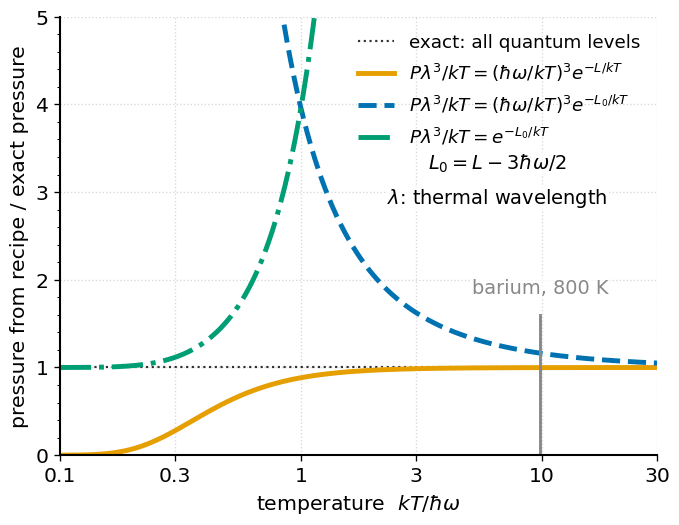

Each curve is a recipe for the vapour pressure $P$ of a crystal at temperature $T$, divided by the exact result for the same model: atoms vibrating independently in harmonic wells of frequency $\omega$, in balance with an ideal vapour. A recipe has two settings. The energy is either $L$, the binding energy per atom with nuclei at rest, or $L_0$, which is smaller by the zero-point energy. The factor $(\hbar\omega/kT)^3$, which comes from classical vibration, is either on or off.

Read by eye:

| $kT/\hbar\omega$ | orange: $L$, factor on | blue: $L_0$, factor on | teal: $L_0$, factor off |
|---|---|---|---|
| 0.3 | 0.3 | off scale | 1.1 |
| 1 | 0.9 | 4 | 4 |
| 3 | 1.0 | 1.6 | off scale |

**The gaps can be filled.** Blue and teal differ only by the cubic factor, so one gives the other. At 0.3, blue is $1.1/0.3^3 \approx 41$. At 3, teal is $1.6 \times 3^3 \approx 43$. Each is some forty times too high, with the same energy $L_0$ and opposite settings of the factor. Whether $L_0$ is a good choice therefore depends on the factor beside it.

**The crossing is a property of the settings.** At $kT=\hbar\omega$ the cubic factor equals one, so switching it on or off changes nothing. Blue and teal must meet there, and they agree on a pressure about four times too high.

**Orange recovers early.** In the middle row a vibrational quantum is as large as $kT$, yet the fully classical recipe is only about 10% low. Heating the vibrations lowers the crystal's free energy, and at high temperature this cancels the zero-point shift to first order. What remains shrinks as $1/T^2$. Blue subtracts the zero-point energy but leaves out its cancelling partner, so its error fades only as $1/T$.

That slow fading matters at the grey line, drawn for barium with a rough typical $\hbar\omega$ of 7 meV. Read the blue curve there, take the natural logarithm and multiply by $kT = 0.069$ eV. Since orange is practically at one, the result is the zero-point energy per atom, which should come out close to $\tfrac32 \times 7$ meV.

**Choosing the settings.** Use $L$ with the factor when hot, and $L_0$ without it when cold. Between 0.3 and 1 on the axis, find where orange and teal are both far from the dotted line. There, keep $L$ and replace $\hbar\omega/kT$ in the cubic factor by $2\sinh(\hbar\omega/2kT)$. This sums all the quantum levels and gives the dotted line at every temperature.